# Coulomb oscillation peak of a metallic single-electron transistor: where does my height go wrong?

**Question**

I have an aluminium single-electron transistor in the normal state. Its charging energy is $E_C/k$ = 2 K, with $E_C=e^2/2C_\Sigma$, and it sits at $T$ = 0.1 K. The island's level spacing is far below $kT$. For the junctions I use assumed tunnel resistances $R_1$ = 1.5 × 10⁵ Ω and $R_2$ = 2.5 × 10⁵ Ω, and I write $R_\Sigma=R_1+R_2$.

I want the linear conductance near one peak as a function of gate voltage. I have been told that the attempt below is wrong, but I can't find the faulty line.

> **Wrong attempt**
>
> 1. At the peak, the states with $N$ and $N+1$ electrons have equal energy. Adding an electron costs nothing.
> 2. The blockade is therefore lifted, and each junction conducts like an ordinary resistor $R_j$.
> 3. Two resistors in series give the peak height $G_{\max}=1/R_\Sigma$.
> 4. The thermal profile, normalised to one at its centre, is $x/\sinh x$, where $x$ is the energy cost of adding the electron divided by $kT$. Hence
>
> $$G=\frac{1}{R_\Sigma}\,\frac{x}{\sinh x}\qquad\text{(wrong)}$$
>
> For my device this puts the peak at 2.50 × 10⁻⁶ S.

---

**Answer**

Your profile is right, but your height is too large by a factor of 2. The error is in line 2, and line 3 inherits it.

## Conventions and premises

Let $e>0$, and let $\delta$ be the electrostatic energy needed to go from $N$ to $N+1$ electrons with both leads at zero energy. A bias raises the electron energies of the leads by $\mu_1$ and $\mu_2$, with $\mu_1-\mu_2=eV$. I count $I$ as $e$ times the electron flow from lead 1 to lead 2.

I assume:

- sequential tunnelling at lowest order, with $R_j\gg h/e^2$ (both of your resistances exceed five times $h/e^2$);
- energy-independent tunnelling and Fermi distributions at temperature $T$ in the leads and the island;
- an environment that exchanges no energy with the tunnelling electron;
- level spacing $\ll kT\ll E_C$.

An electron tunnelling through junction $j$ at electrostatic cost $\epsilon$ then has the rate

$$\Gamma_j(\epsilon)=\frac{1}{e^2R_j}\int f(E)\,[1-f(E-\epsilon)]\,dE=\frac{g(\epsilon)}{e^2R_j},\qquad g(\epsilon)=\frac{\epsilon}{e^{\epsilon/kT}-1}.$$

Two properties follow: $g(-\epsilon)=e^{\epsilon/kT}g(\epsilon)$ and $g(-\epsilon)-g(\epsilon)=\epsilon$. At zero cost, $g(0)=kT$.

## The symptom: probabilities that add up to two

Test your height on a simple case: equal junctions $R_1=R_2=R$, the peak centre $\delta=0$, and a symmetric bias $\mu_1=-\mu_2=u=eV/2$.

The total rate into the island is $[g(-u)+g(u)]/(e^2R)$, and the total rate out is the same. The two charge states therefore have equal probability; call it $p$.

Electrons enter from lead 1 at cost $-u$ and return to it at cost $+u$. The current through junction 1 is

$$I=e\,p\,\frac{g(-u)-g(u)}{e^2R}=\frac{p\,u}{eR}=p\,\frac{V}{R_\Sigma}.$$

Your result $I=V/R_\Sigma$ needs $p=1$ for the state $N$ and also $p=1$ for the state $N+1$. Their sum would be 2. Normalisation requires $p=1/2$, which halves the current.

## The faulty line

Line 1 is correct: the step from $N$ to $N+1$ is free at the peak. Line 2 treats this as if every entry were free.

Once the island holds $N+1$ electrons, a further entry costs $2E_C$, which corresponds to 4.00 K in your device. At zero bias, its rate through a given junction is 1.70 × 10⁻¹⁶ times the rate of the free step. The island must first release an electron.

An entry can thus use the free step only while the island is in state $N$, and an exit only while it is in state $N+1$. An ordinary resistor has no such condition.

## The mended derivation

The charge states $N-1$ and $N+2$ lie $2E_C$ above the degenerate pair at the peak. Each has a Boltzmann weight of 4.25 × 10⁻¹⁸ relative to either member of the pair, so I keep two states.

**Equilibrium occupation.** Without bias, detailed balance reads $p_N\,g(\delta)=p_{N+1}\,g(-\delta)$. With $x=\delta/kT$ this gives

$$p_N=\frac{1}{1+e^{-x}}.$$

**A convenient division of the bias.** The capacitances determine how the bias shifts the island's energy relative to the leads. That shift is proportional to $V$. Since the current vanishes at $V=0$ for every $\delta$, the shift alters the current only at order $V^2$. For the linear conductance I may therefore choose

$$\mu_1=eV\frac{R_1}{R_\Sigma},\qquad \mu_2=-eV\frac{R_2}{R_\Sigma}.$$

The first-order change in the total entry rate is proportional to $\mu_1/R_1+\mu_2/R_2=0$. The same sum cancels in the total exit rate. The occupations thus keep their equilibrium values to first order in $V$.

**Current through junction 1.** The ratio of the backward flow to the forward flow is $e^{-\mu_1/kT}$. To first order,

$$I=e\,p_N\,\frac{g(\delta)}{e^2R_1}\,\frac{\mu_1}{kT}=\frac{V}{R_\Sigma}\,p_N\,\frac{g(\delta)}{kT}.$$

The factor $p_N$ is the one your resistor argument lost. Inserting the occupation and the rate,

$$G=\frac{1}{R_\Sigma}\,\frac{1}{1+e^{-x}}\,\frac{x}{e^x-1}=\boxed{\frac{1}{2R_\Sigma}\,\frac{x}{\sinh x}}$$

**Gate voltage.** Let $\Delta V_g$ be the gate voltage measured from the peak. A positive gate voltage lowers the cost of adding an electron, so $\delta=-e(C_g/C_\Sigma)\Delta V_g$. The profile is even in $x$, and you can equally use

$$x=\frac{e\,(C_g/C_\Sigma)\,\Delta V_g}{kT}.$$

**Height and width.** As $x\to0$, $x/\sinh x\to1$, so

$$G_{\max}=\frac{1}{2R_\Sigma}.$$

This height contains no temperature. It is half the series conductance for any ratio $R_1/R_2$.

The power series of $\sinh x/x$ has positive coefficients, so the profile falls steadily on either side of the centre. It reaches one half at $|x|$ = 2.18. The full width at half maximum is therefore 4.35 $kT$ in island energy.

The conductance in units of $1/R_\Sigma$ is plotted below against $x=\delta/kT$, for your attempt and for the mended result. The mended peak is half as high, yet both curves fall to half of their own maximum at the same marked positions, $|x|$ = 2.18.

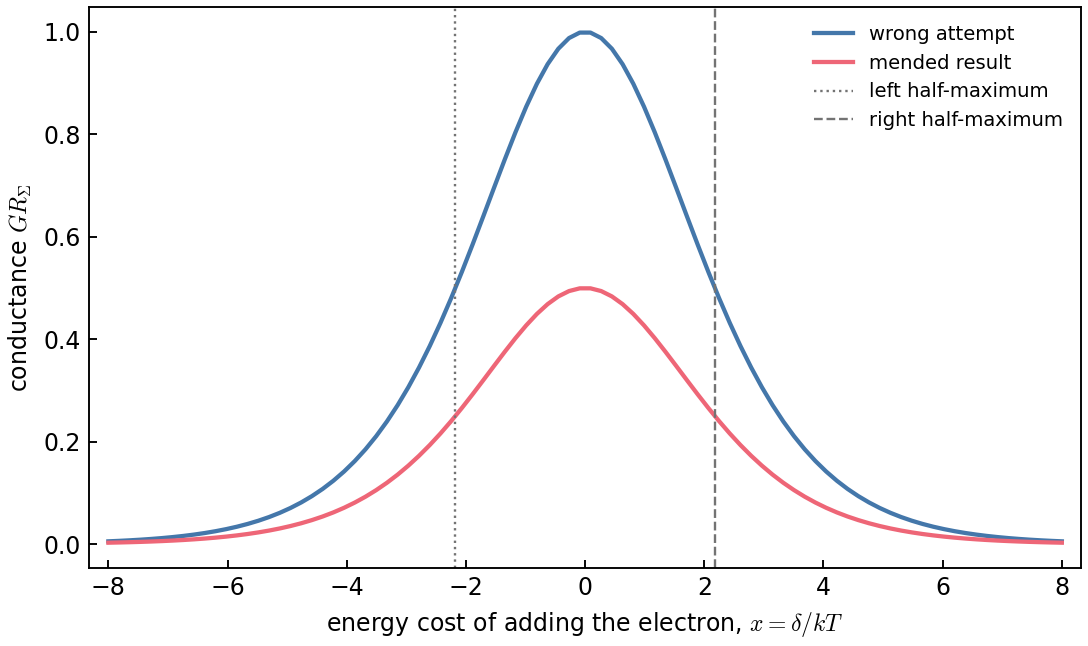

## Size of the error in your device

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Peak conductance (S) | 2.50 × 10⁻⁶ | 1.25 × 10⁻⁶ |
| Full width in island energy (meV) | 0.0375 | 0.0375 |
| Full width as a fraction of the gate period | 0.109 | 0.109 |

The conductances belong to the assumed resistances. The widths follow from your temperature and charging energy; one gate period changes $\delta$ by $2E_C$.

The attempt overstates the peak by 1.25 × 10⁻⁶ S, as much as the whole correct height. The factor of 2 is the same at every gate voltage on the peak, so checking the width can't reveal it.

If you used the wrong formula to extract $R_\Sigma$ from the correct peak height, you would get 8.00 × 10⁵ Ω instead of 4.00 × 10⁵ Ω.